## Force-to-rebalance operation of a matched tuning-fork gyroscope

A vibratory gyroscope turns a rotation rate into a force on its sense mode. In force-to-rebalance operation a feedback force opposes the sense motion, and this force is the output. Two quantities characterise the loop: the scale factor, which is the rebalance-force amplitude per unit rate, and the bandwidth, which is the highest modulation frequency of the rate that the output follows by the half-power criterion. Both follow below from the equation of motion of the sense mode.

### Premises and conventions

1. The fork has a drive mode with coordinate $x$ and a sense mode with coordinate $y$. Each coordinate measures the antiphase motion of the tines. The modal mass of the sense mode is $m$.
2. The modes are matched: the drive frequency equals the undamped natural angular frequency $\omega$ of the sense mode. A separate loop holds the drive motion at
$$x(t)=X\cos\omega t .$$
3. The sense mode has viscous damping with coefficient $c=m\omega/Q$, which defines its quality factor $Q$.
4. The chip rotates at the rate $\Omega(t)$ about a fixed axis with unit vector $\mathbf e$. The theory is linear in $\Omega$. Stiffness and damping do not couple the two modes, and forces proportional to $\dot\Omega$ but independent of the drive motion are outside the model.
5. The feedback force is proportional to the sense velocity, without delay:
$$F_r=-b\,\dot y,\qquad b=Lc,\qquad L>0 .$$
6. Bandwidths are angular frequencies. Division by $2\pi$ converts them to hertz.

### The inertial force on the sense mode

Let $\boldsymbol\phi_x(\mathbf r)$ and $\boldsymbol\phi_y(\mathbf r)$ be the mode shapes and $\rho$ the mass density, so that the displacement is $\mathbf u=x\boldsymbol\phi_x+y\boldsymbol\phi_y$ and $m=\int\rho|\boldsymbol\phi_y|^2dV$. In an inertial frame the rotation adds $\Omega\,\mathbf e\times\mathbf u$ to the velocity $\dot{\mathbf u}$. The part of the kinetic energy that is linear in $\Omega$ and bilinear in the modal motion is therefore

$$T_1=\Omega\int\rho\,\mathbf e\cdot(\mathbf u\times\dot{\mathbf u})\,dV
= mk\,\Omega\,(x\dot y-y\dot x),\qquad
k=\frac1m\int\rho\,\mathbf e\cdot(\boldsymbol\phi_x\times\boldsymbol\phi_y)\,dV .$$

The terms in $x\dot x$ and $y\dot y$ vanish because the cross product of a mode shape with itself is zero. The number $k$ is the Coriolis coupling coefficient. For a point mass that moves along two perpendicular axes normal to $\mathbf e$, with $(x,y,\mathbf e)$ right-handed, it equals 1. The orientation of $y$ is chosen so that $k>0$.

Lagrange's equation for $y$ needs

$$\frac{d}{dt}\frac{\partial T_1}{\partial\dot y}-\frac{\partial T_1}{\partial y}
=mk\,(\dot\Omega x+\Omega\dot x)+mk\,\Omega\dot x
=mk\,(2\Omega\dot x+\dot\Omega x).$$

Together with the inertia, stiffness, damping and feedback force of the sense mode this gives

$$m\ddot y+c\dot y+m\omega^2y=-mk\,(2\Omega\dot x+\dot\Omega x)+F_r. \tag{1}$$

The term with $\dot x$ is the Coriolis force. The term with $\dot\Omega$ is the Euler force, which vanishes at constant rate and has to be kept when the rate varies.

### The meaning of the loop gain

Suppose that a force $\mathrm{Re}(\hat F e^{i\nu t})$ acts on the sense mode with the loop open. The velocity amplitude $\hat v$ obeys

$$\left[c+im\left(\nu-\frac{\omega^2}{\nu}\right)\right]\hat v=\hat F .$$

At $\nu=\omega$ the reactive part cancels and $\hat v=\hat F/c$. The controller then returns the force $-b\hat v=-L\hat F$. Hence $L=b/c$ is the magnitude of the loop gain at resonance.

With the loop closed, $F_r=-Lc\dot y$ moves to the left side of (1) and adds to the damping. Division by $m$ gives

$$\ddot y+2\gamma\dot y+\omega^2y=-k\,(2\Omega\dot x+\dot\Omega x),\qquad
\gamma=\frac{(1+L)c}{2m}=\frac{(1+L)\,\omega}{2Q}. \tag{2}$$

The characteristic polynomial $s^2+2\gamma s+\omega^2$ has positive coefficients, so both of its roots have negative real parts. The closed loop is stable for every $L>0$ under the stated premises, and each transient decays. What remains is the forced solution.

### Scale factor at constant rate

For constant $\Omega$ the Euler force is zero. With $\dot x=-\omega X\sin\omega t$ the Coriolis force is

$$F_C=-2mk\Omega\dot x=2mk\omega X\Omega\,\sin\omega t .$$

Try a sense velocity in phase with this force, $\dot y=V\sin\omega t$. Then $y=-(V/\omega)\cos\omega t$ and $\ddot y=\omega V\cos\omega t$, so that $\ddot y+\omega^2y=0$. Inertia and stiffness cancel because the modes are matched, and the total damping force balances the Coriolis force:

$$(1+L)\,c\,V=2mk\omega X\Omega
\quad\Longrightarrow\quad
V=\frac{2kXQ\,\Omega}{1+L}. \tag{3}$$

The rebalance force follows from $F_r=-Lc\dot y$:

$$F_r=-\frac{L}{1+L}\,2mk\omega X\Omega\,\sin\omega t .$$

It is opposite in phase to the Coriolis force and smaller by the factor $L/(1+L)$. Let the output $R$ be the coefficient of $-\sin\omega t$ in $F_r$. Then $R=S\Omega$ with the scale factor

$$\boxed{S=2mk\omega X\,\frac{L}{1+L}} \tag{4}$$

The part $1/(1+L)$ of the Coriolis force is left for the mechanical damper, which needs a residual motion. By (3) its displacement amplitude is

$$Y=\frac{V}{\omega}=\frac{2kXQ\,|\Omega|}{\omega(1+L)}=\frac{kX|\Omega|}{\gamma}, \tag{5}$$

where $V$ in the first quotient is taken by magnitude.

**Dependence on the quality factor.** Let the controller coefficient $b$ stay fixed while $Q$ drifts. Then $L=bQ/(m\omega)$ is proportional to $Q$, and (4) gives

$$\frac{Q}{S}\frac{\partial S}{\partial Q}
=\frac{L}{S}\frac{\partial S}{\partial L}
=\frac{1}{1+L}. \tag{6}$$

The open-loop displacement, which is (5) with $L=0$, is proportional to $Q$ and has the relative sensitivity 1. Feedback divides this sensitivity by $1+L$.

### Response to a varying rate

Now let the rate oscillate, $\Omega(t)=\Omega_0\cos\lambda t$ with $0<\lambda<\omega$, and write $u=\lambda/\omega$. Use $x=\mathrm{Re}(Xe^{i\omega t})$ and $\cos\lambda t=\tfrac12(e^{i\lambda t}+e^{-i\lambda t})$. Each exponential $e^{\pm i\lambda t}$ contributes $i(2\omega\pm\lambda)$ to $2\Omega\dot x+\dot\Omega x$, so the inertial force in (1) is

$$F=\mathrm{Re}\left\{-i\,mk\omega X\Omega_0\sum_{\pm}\left(1\pm\frac u2\right)e^{i(\omega\pm\lambda)t}\right\}.$$

The rate has become two sidebands of the drive frequency. By (2), a force amplitude $\hat F$ at frequency $\nu$ produces the closed-loop velocity amplitude

$$\hat v=\frac{\hat F}{2\gamma m}\,G(\nu),\qquad
G(\nu)=\left[1+i\,\frac{\nu^2-\omega^2}{2\gamma\nu}\right]^{-1}.$$

Since $2\gamma m=(1+L)c$, the feedback amplitude is $-Lc\hat v=-\frac{L}{1+L}G(\nu)\hat F$. Adding the sidebands and using (4) gives

$$F_r=\mathrm{Re}\{iP(t)e^{i\omega t}\},\qquad
P(t)=\frac{S\Omega_0}{2}\sum_\pm\left(1\pm\frac u2\right)G(\omega\pm\lambda)\,e^{\pm i\lambda t}.$$

Written out, $F_r=-\mathrm{Re}P\,\sin\omega t-\mathrm{Im}P\,\cos\omega t$. The output is thus $R=\mathrm{Re}\,P$. A demodulator obtains it by multiplying $F_r$ by $-2\sin\omega t$, which yields

$$\mathrm{Re}P\,(1-\cos2\omega t)+\mathrm{Im}P\,\sin2\omega t .$$

The unwanted parts lie at $2\omega\pm\lambda$, above $\omega$, while the output lies at $\lambda<\omega$. An ideal low-pass filter with its edge at $\omega$ separates them and leaves the output unchanged.

The real part of a number equals that of its complex conjugate. Conjugating the lower-sideband term therefore puts both terms on the factor $e^{i\lambda t}$:

$$R(t)=S\Omega_0\,\mathrm{Re}\{B\,e^{i\lambda t}\},\qquad
B=\frac12\left[\left(1+\frac u2\right)G(\omega+\lambda)+\left(1-\frac u2\right)G^*(\omega-\lambda)\right]. \tag{7}$$

$B$ is the normalised rate response. To evaluate it, introduce

$$r=\frac\lambda\gamma,\qquad \varepsilon=\frac\gamma\omega=\frac{1+L}{2Q},\qquad u=\varepsilon r .$$

At the upper sideband,

$$\frac{(\omega+\lambda)^2-\omega^2}{2\gamma(\omega+\lambda)}
=\frac{\lambda(2\omega+\lambda)}{2\gamma(\omega+\lambda)}
=r\,\frac{1+u/2}{1+u}.$$

At the lower sideband the same steps give $-r(1-u/2)/(1-u)$, and the conjugation in (7) reverses the sign. Consequently

$$B=\frac{T(u)+T(-u)}2,\qquad
T(u)=\frac{1+u/2}{1+ir\,\dfrac{1+u/2}{1+u}} . \tag{8}$$

### Bandwidth

Equation (8) is even in $u$, so its expansion at fixed $r$ contains no odd powers of $\varepsilon$. Set $D=1+ir$. Multiplying numerator and denominator of $T$ by $1+u$ gives

$$T(u)=\frac{1+\frac32u+\frac12u^2}{D\,(1+qu)},\qquad q=\frac{1+D}{2D}.$$

With $1/(1+qu)=1-qu+q^2u^2-\dots$, the coefficient of $u^2$ in $DT$ is

$$\frac12-\frac32q+q^2=(q-1)\left(q-\frac12\right)
=\frac{1-D}{2D}\cdot\frac1{2D}=-\frac{ir}{4D^2}.$$

Inserting $u=\varepsilon r$ yields

$$B=\frac{1}{1+ir}-\frac{i\,\varepsilon^2r^3}{4(1+ir)^3}+O(\varepsilon^4). \tag{9}$$

To leading order in $\varepsilon$ the rate channel is a one-pole low-pass filter,

$$B=\frac1{1+i\lambda/\gamma},\qquad |B|^2=\frac1{1+\lambda^2/\gamma^2}. \tag{10}$$

Define the bandwidth $\lambda_b$ as the lowest modulation frequency at which $|B|^2$ has fallen to half its value at $\lambda=0$. Since $|B|^2=1$ at $\lambda=0$ and (10) decreases with $\lambda$, the leading-order result is

$$\boxed{\lambda_b=\gamma=\frac{(1+L)\,\omega}{2Q}} \tag{11}$$

The next term in (9) gives the correction. Near $r=1$ write $r=1+\delta$, with $\delta$ of order $\varepsilon^2$. The leading factor is $1/(1+r^2)=\frac12(1-\delta)$ to first order in $\delta$. At $r=1$, $D^2=2i$, so the relative correction to $B$ is $-i\varepsilon^2/(4\cdot2i)=-\varepsilon^2/8$, and that to $|B|^2$ is $-\varepsilon^2/4$. The half-power condition becomes

$$\frac12(1-\delta)\left(1-\frac{\varepsilon^2}{4}\right)=\frac12
\quad\Longrightarrow\quad \delta=-\frac{\varepsilon^2}4 ,$$

and therefore

$$\lambda_b=\gamma\left[1-\frac{\varepsilon^2}{4}+O(\varepsilon^4)\right]. \tag{12}$$

Without feedback the same analysis with $\gamma=\omega/(2Q)$ describes the sense velocity. To leading order the loop multiplies this open-loop bandwidth by $1+L$. Equation (5) shows the corresponding change in motion: the displacement per unit rate is divided by $1+L$, and its product with $\gamma$ is $kX$, independent of both $L$ and $Q$.

The modulation frequency $\lambda/2\pi$ is varied in the plot of $|B|^2$ from (8), drawn for three loop gains with the mode frequency fixed at 3000 Hz and the quality factor at 100000. A larger loop gain shifts the half-power crossing to a higher frequency, nearly in proportion to $1+L$, while the shape of the roll-off on the logarithmic axis stays practically the same.

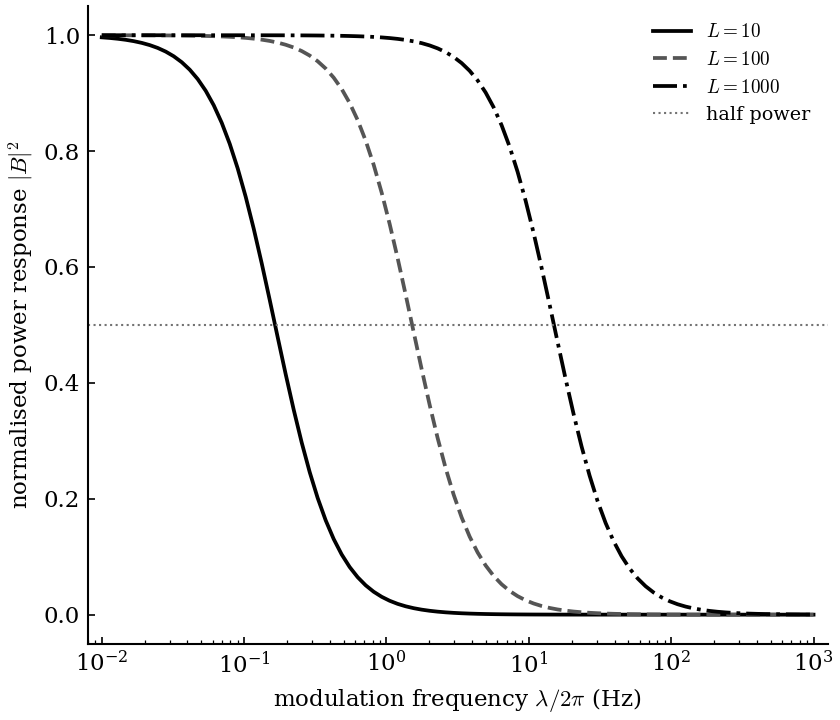

### Numerical illustration

Consider a model silicon-on-insulator tuning fork with matched modes at 3000 Hz, a sense quality factor of 100000 and a loop gain of 1000. The modal mass is assumed to be 10⁻⁷ kg, the drive amplitude 5 µm and the coupling coefficient 0.8. The chip turns at a constant 0.1 rad/s when the force is evaluated. The force and displacement values belong to this model.

**Scale factor.** The angular frequency is $\omega=2\pi f=$ 1.88 × 10⁴ rad/s. Equation (4) gives

- a scale factor $S=$ 1.51 × 10⁻⁸ N per rad/s;
- a rebalance-force amplitude of 1.51 × 10⁻⁹ N at the stated rate;
- a shortfall of 0.0999 percent relative to the full Coriolis force.

The residual sense amplitude from (5) is 4.24 nm. With $L=0$ the linear model would give 4240 nm at the same rate.

**Drift of the quality factor.** If $Q$ falls by 10 percent at fixed $b$, the loop gain falls by the same fraction. Inserting the old and new loop gains in (4) shows that the scale factor falls by 0.0111 percent.

**Bandwidth.** Equation (11) gives

$$\lambda_b=\frac{(1+L)\omega}{2Q},$$

which is 94.3 rad/s, or 15.0 Hz. Without feedback the value is 0.0150 Hz. The expansion parameter is $\varepsilon=$ 0.00500, so the relative reduction by the second-order term in (12) is 6.26 × 10⁻⁶. The loop thus delivers a force within 0.0999 percent of the Coriolis force and a rate bandwidth of 15.0 Hz.